\section{Best-fit local deformation gradient and non-affine residual}

\subsection{Premises and conventions}

An InAs quantum dot in GaAs is described by two sets of atomic positions. The reference positions $\mathbf P_n$ are those of an unstrained zinc-blende crystal, and the positions $\mathbf p_n$ are those reached after relaxation with a valence force field. The force field enters the following derivation through the positions $\mathbf p_n$ alone. Each atom keeps its label during relaxation, and the neighbours $n=1,\dots,N$ of a central atom $0$ are chosen in the reference crystal. The neighbour vectors are
\begin{equation}
\mathbf D_n=\mathbf P_n-\mathbf P_0,\qquad \mathbf d_n=\mathbf p_n-\mathbf p_0 .
\label{eq:vectors}
\end{equation}
Vectors are columns, $T$ denotes the transpose, and Cartesian axes $x,y,z$ lie along the cube edges of the reference crystal. Repeated Cartesian indices are summed unless they are written as the letters $x,y,z$. A deformation gradient $F$ maps reference vectors to relaxed ones, so that $F_{ij}=\partial p_i/\partial P_j$ for a smooth deformation.

The neighbour vectors $\mathbf D_n$ are assumed to span three-dimensional space. All neighbours have equal weight, and the misfit of a trial matrix $F$ is
\begin{equation}
S(F)=\sum_{n=1}^{N}\left|\mathbf d_n-F\mathbf D_n\right|^2 .
\label{eq:misfit}
\end{equation}
The best-fit deformation gradient $\hat F$ is the minimiser of $S$. The non-affine residual is $D^2_{\min}=S(\hat F)$, a squared length that is not divided by $N$.

\subsection{The minimiser and the residual}

Define the matrices
\begin{equation}
X=\sum_n\mathbf d_n\mathbf D_n^T,\qquad Y=\sum_n\mathbf D_n\mathbf D_n^T .
\label{eq:XY}
\end{equation}
The matrix $Y$ is symmetric. For any vector $\mathbf a\neq 0$,
\begin{equation}
\mathbf a^TY\mathbf a=\sum_n(\mathbf a\cdot\mathbf D_n)^2>0,
\end{equation}
because a vector orthogonal to every member of a spanning set is zero. Hence $Y$ is positive definite and has an inverse.

Expanding the square in \eqref{eq:misfit} gives three terms. A scalar equals its own trace, and a trace is unchanged by cyclic permutation, so
\begin{equation}
\mathbf d_n^TF\mathbf D_n=\mathrm{tr}\,(F\mathbf D_n\mathbf d_n^T),\qquad
|F\mathbf D_n|^2=\mathrm{tr}\,(F\mathbf D_n\mathbf D_n^TF^T).
\end{equation}
Summation over the neighbours yields
\begin{equation}
S(F)=\sum_n|\mathbf d_n|^2-2\,\mathrm{tr}(FX^T)+\mathrm{tr}(FYF^T).
\label{eq:expanded}
\end{equation}
Now set $\hat F=XY^{-1}$. Since $Y$ is symmetric, $FY\hat F^T=FX^T$ and $\hat FY\hat F^T=XY^{-1}X^T$. Therefore
\begin{equation}
\mathrm{tr}\big[(F-\hat F)Y(F-\hat F)^T\big]
=\mathrm{tr}(FYF^T)-2\,\mathrm{tr}(FX^T)+\mathrm{tr}(XY^{-1}X^T).
\end{equation}
Using this identity in \eqref{eq:expanded} completes the square:
\begin{equation}
S(F)=\sum_n|\mathbf d_n|^2-\mathrm{tr}(XY^{-1}X^T)
+\sum_n\big|(F-\hat F)\mathbf D_n\big|^2 .
\label{eq:square}
\end{equation}
The last sum is non-negative. It vanishes if and only if $F-\hat F$ annihilates every $\mathbf D_n$, which for a spanning set means $F=\hat F$. The minimiser is thus unique, and
\begin{equation}
\boxed{\;\hat F=XY^{-1},\qquad
D^2_{\min}=\sum_n|\mathbf d_n|^2-\mathrm{tr}\,(XY^{-1}X^T).\;}
\label{eq:main}
\end{equation}

The residual vectors $\mathbf e_n=\mathbf d_n-\hat F\mathbf D_n$ satisfy
\begin{equation}
\sum_n\mathbf e_n\mathbf D_n^T=X-\hat FY=0,\qquad D^2_{\min}=\sum_n|\mathbf e_n|^2 .
\label{eq:normal}
\end{equation}

\subsection{Rotation and change of reference}

A rigid rotation $Q$ of the relaxed structure replaces $\mathbf d_n$ by $Q\mathbf d_n$ and $X$ by $QX$. Equation \eqref{eq:main} then gives $Q\hat F$ in place of $\hat F$, with $D^2_{\min}$ unchanged. The Green--Lagrange strain
\begin{equation}
E=\tfrac12\big(\hat F^T\hat F-I\big)
\label{eq:green}
\end{equation}
is also unchanged, because $Q^TQ=I$.

The dot and its matrix may be referred to different unstrained crystals. Let an invertible matrix $C$ relate the two sets of reference vectors, $\mathbf D_n'=C\mathbf D_n$. Then $X'=XC^T$ and $Y'=CYC^T$, and
\begin{equation}
\hat F'=XC^T(C^T)^{-1}Y^{-1}C^{-1}=\hat FC^{-1}.
\label{eq:reference}
\end{equation}
The products $\hat F'\mathbf D_n'$ and $\hat F\mathbf D_n$ are equal, so every residual vector and $D^2_{\min}$ are independent of this choice. The strain $E$ does depend on it, and a value of $E$ requires a statement of the reference crystal.

\subsection{Moments of a cubic shell}

Consider a shell of $N$ neighbours at equal distance $r$ that is mapped onto itself by the twofold rotations about the cube edges and by the threefold rotation $x\to y\to z\to x$. Its moments
\begin{equation}
m_j=\sum_nD_{n,j},\qquad Y_{jk}=\sum_nD_{n,j}D_{n,k},\qquad
T_{jkl}=\sum_nD_{n,j}D_{n,k}D_{n,l}
\end{equation}
are invariant under these rotations, since a rotation merely reorders the terms of each sum.

The twofold rotation about $x$ reverses $y$ and $z$, and that about $y$ reverses $x$ and $z$. A nonzero component must therefore contain an even total number of indices $y$ and $z$, and an even total number of indices $x$ and $z$. The numbers of indices $x$, $y$ and $z$ thus have the same parity. This has three consequences.

First, one index cannot satisfy the condition, so $m_j=0$. Second, two indices must be equal, so $Y$ is diagonal. The threefold rotation makes its diagonal elements equal, and its trace is $Nr^2$. Hence
\begin{equation}
Y=\frac{Nr^2}{3}\,I,\qquad \hat F=\frac{3}{Nr^2}\sum_n\mathbf d_n\mathbf D_n^T .
\label{eq:cubic}
\end{equation}
Third, three indices must all differ, which leaves one independent third moment,
\begin{equation}
\tau=T_{xyz}=\sum_nD_{n,x}D_{n,y}D_{n,z}.
\end{equation}

Two shells of zinc blende have the required symmetry. The four nearest neighbours lie on the other sublattice, at
\begin{equation}
\mathbf D_n=\frac{\sigma r}{\sqrt3}\,(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1),
\label{eq:tetra}
\end{equation}
where $\sigma=+1$ for central atoms of one sublattice and $\sigma=-1$ for those of the other. Each triple product equals $\sigma r^3/(3\sqrt3)$, so
\begin{equation}
\tau=\frac{4\sigma r^3}{3\sqrt3}.
\label{eq:tau}
\end{equation}
The twelve second neighbours lie on the same sublattice as the central atom. With cube edge $a$, the bond length is $r=\sqrt3\,a/4$, and these neighbours are at $(\pm h,\pm h,0)$, $(\pm h,0,\pm h)$ and $(0,\pm h,\pm h)$ with $h=a/2=2r/\sqrt3$. Their distance is $\sqrt2\,h$. This shell contains $-\mathbf D_n$ with every $\mathbf D_n$, and its third moment is zero.

\subsection{Error caused by a strain gradient}

Suppose that the sublattice of the central atom follows a three times continuously differentiable map $\mathbf p=\boldsymbol\chi(\mathbf P)$. The other sublattice follows the same map plus a shift $\mathbf w$ that is uniform over the shell. For second neighbours, $\mathbf w$ is replaced by zero. At $\mathbf P_0$ write
\begin{equation}
F_{ij}=\frac{\partial\chi_i}{\partial P_j},\qquad
G_{ijk}=\frac{\partial^2\chi_i}{\partial P_j\,\partial P_k}.
\end{equation}
Taylor's theorem gives
\begin{equation}
d_{n,i}=w_i+F_{ij}D_{n,j}+\tfrac12G_{ijk}D_{n,j}D_{n,k}+\rho_{n,i},
\qquad |\boldsymbol\rho_n|\le K|\mathbf D_n|^3,
\label{eq:taylor}
\end{equation}
where $K$ is one sixth of the largest magnitude of the third directional derivative of $\boldsymbol\chi$ in a fixed ball that contains the shell. Multiplication by $D_{n,l}$, summation over $n$ and multiplication by $Y^{-1}$ yield, for any spanning shell,
\begin{equation}
\hat F_{iq}-F_{iq}=\Big[w_im_l+\tfrac12G_{ijk}T_{jkl}
+\sum_n\rho_{n,i}D_{n,l}\Big](Y^{-1})_{lq}.
\label{eq:error}
\end{equation}

Let the shell shrink at fixed shape, with all distances proportional to $r$. Then $T$ scales as $r^3$ and $Y^{-1}$ as $r^{-2}$, so the second-gradient term scales as $r$. The remainder sum is bounded by a constant times $r^4$, and its contribution to $\hat F$ by a constant times $r^2$. For a centrosymmetric shell the terms for $\mathbf D_n$ and $-\mathbf D_n$ cancel in $m$ and in $T$. The error of $\hat F$ is then $O(r^2)$. The condition that removes the second-gradient error is $G_{ijk}T_{jkl}=0$, for which centrosymmetry is sufficient. If this contraction is nonzero and $w_im_l=0$, the error is of first order in $r$.

For a cubic shell, \eqref{eq:cubic} and $m_j=0$ remove the shift $\mathbf w$ from $\hat F$. Let $(l,j,k)$ be any permutation of $(x,y,z)$, held fixed. The two equal terms $G_{ijk}$ and $G_{ikj}$ cancel the factor $\tfrac12$, and
\begin{equation}
\hat F_{il}-F_{il}=\frac{3\tau}{Nr^2}\,G_{ijk}+O(r^2).
\end{equation}
Insertion of \eqref{eq:tau} with $N=4$ gives for the nearest neighbours
\begin{equation}
\hat F_{il}-F_{il}=\frac{\sigma r}{\sqrt3}\,G_{ijk}+O(r^2).
\label{eq:tetraerror}
\end{equation}
A stretch $F_{xx}$ that varies along $z$ has $G_{xxz}\neq0$ and thus produces a spurious component $\hat F_{xy}$. The factor $\sigma$ gives this component opposite signs on the two sublattices for the same $G_{xxz}$.

\subsection{Residuals of the two shells}

For the nearest neighbours, consider the three rows $(D_{1,j},\dots,D_{4,j})$ and the row $(1,1,1,1)$. They are mutually orthogonal because $Y$ is diagonal and $m_j=0$, and they span the four-dimensional space of rows. By \eqref{eq:normal}, each row $(e_{1,i},\dots,e_{4,i})$ is orthogonal to the first three and is therefore proportional to $(1,1,1,1)$. All four residual vectors are equal. Since $\sum_n\mathbf D_n=0$, their common value is the mean relaxed neighbour vector $\bar{\mathbf d}$, and
\begin{equation}
D^2_{\min}=4|\bar{\mathbf d}|^2,\qquad \bar{\mathbf d}=\tfrac14\sum_n\mathbf d_n .
\label{eq:tetrares}
\end{equation}
Averaging \eqref{eq:taylor} with $\tfrac14Y_{jk}=\tfrac13r^2\delta_{jk}$ gives
\begin{equation}
\bar d_i=w_i+\frac{r^2}{6}\,G_{ijj}+O(r^3).
\label{eq:mean}
\end{equation}
The residual of the nearest neighbours thus combines the sublattice shift with the Laplacian of the deformation map.

For the second neighbours and a map of second degree, $\boldsymbol\rho_n=0$ and \eqref{eq:error} gives $\hat F=F$. What remains of \eqref{eq:taylor} is the quadratic term, so
\begin{equation}
D^2_{\min}=\frac14\sum_{n=1}^{12}\sum_i\big(G_{ijk}D_{n,j}D_{n,k}\big)^2 .
\label{eq:secondres}
\end{equation}
A strain gradient can therefore produce a nonzero residual even where $\hat F$ has no error.

\subsection{Numerical illustration: an In atom in a model dot}

Take an In atom on the axis of a model InAs dot in GaAs, with $\sigma=+1$, $z$ along the dot axis and $\mathbf P_0=\mathbf p_0=0$. The reference is an unstrained model InAs crystal with an assumed bond length $r=2.6$~\AA. The relaxed positions near the atom are represented by the assumed map
\begin{equation}
\chi_x=\lambda x+gxz,\qquad \chi_y=\lambda y+gyz,\qquad
\chi_z=\mu z-\tfrac12g(x^2+y^2),
\end{equation}
where $x,y,z$ are reference coordinates. The assumed parameters are $\lambda=0.95$, $\mu=1.04$ and $g=0.002$~\AA$^{-1}$. The As neighbours have an additional assumed shift $w=0.05$~\AA\ along $+z$.

At the In atom, $F=\mathrm{diag}(\lambda,\lambda,\mu)$. The nonzero second gradients are $G_{xxz}=G_{xzx}=G_{yyz}=G_{yzy}=g$ and $G_{zxx}=G_{zyy}=-g$. The map is of second degree, so the remainder terms vanish. Equation \eqref{eq:tetraerror} gives $\hat F_{xy}=\hat F_{yx}=rg/\sqrt3$ for the four As neighbours, and the fit is
\begin{equation}
\hat F^{(4)}=\begin{pmatrix}
0.9500 & 0.0030 & 0\\
0.0030 & 0.9500 & 0\\
0 & 0 & 1.0400
\end{pmatrix}.
\end{equation}
The spurious shear strain from \eqref{eq:green} is $E^{(4)}_{xy}=\lambda rg/\sqrt3=0.00285$. The twelve In neighbours return $\hat F^{(12)}=\mathrm{diag}(\lambda,\lambda,\mu)$, with $E^{(12)}_{xy}=0$ and $E^{(12)}_{zz}=0.0408$.

The Laplacian of the map is $-2g$ along $z$. Equations \eqref{eq:tetrares} and \eqref{eq:mean} therefore give
\begin{equation}
D^{2\,(4)}_{\min}=4\Big(w-\frac{gr^2}{3}\Big)^2=0.00828\ \text{\AA}^2 .
\end{equation}
In \eqref{eq:secondres}, the $x$ and $y$ components each contribute $4g^2h^4$. The $z$ component contributes $4g^2h^4$ from the four neighbours with $D_z=0$ and $2g^2h^4$ from the other eight. With $h=2r/\sqrt3$,
\begin{equation}
D^{2\,(12)}_{\min}=14\,g^2h^4=0.00455\ \text{\AA}^2 .
\end{equation}

The residual of the As neighbours falls as the strain gradient grows, while that of the In neighbours rises from zero and overtakes it at $g=0.0026$~\AA$^{-1}$. Both residuals are plotted against $g$ at fixed $r=2.6$~\AA\ and $w=0.05$~\AA, and the vertical line marks the value of $g$ assumed for the model dot.

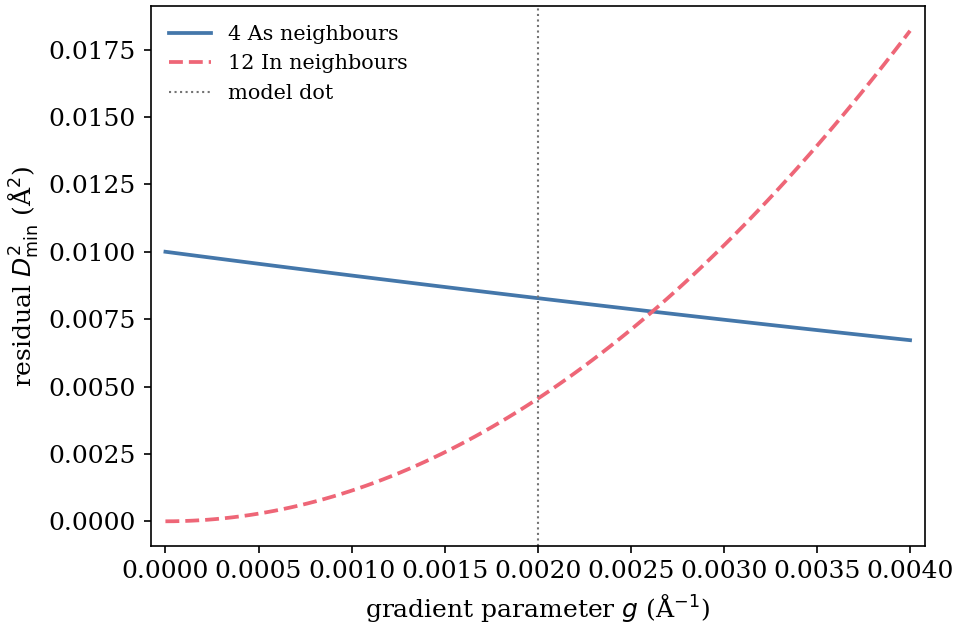

The same relaxed positions can be referred to an unstrained model GaAs crystal with an assumed bond length $r_{\mathrm m}=2.45$~\AA. Here $C=(r_{\mathrm m}/r)I$, and \eqref{eq:reference} multiplies $\hat F$ by $r/r_{\mathrm m}$. The diagonal elements of $\hat F^{(12)}$ become $1.0082$, $1.0082$ and $1.1037$, while both residuals keep their values.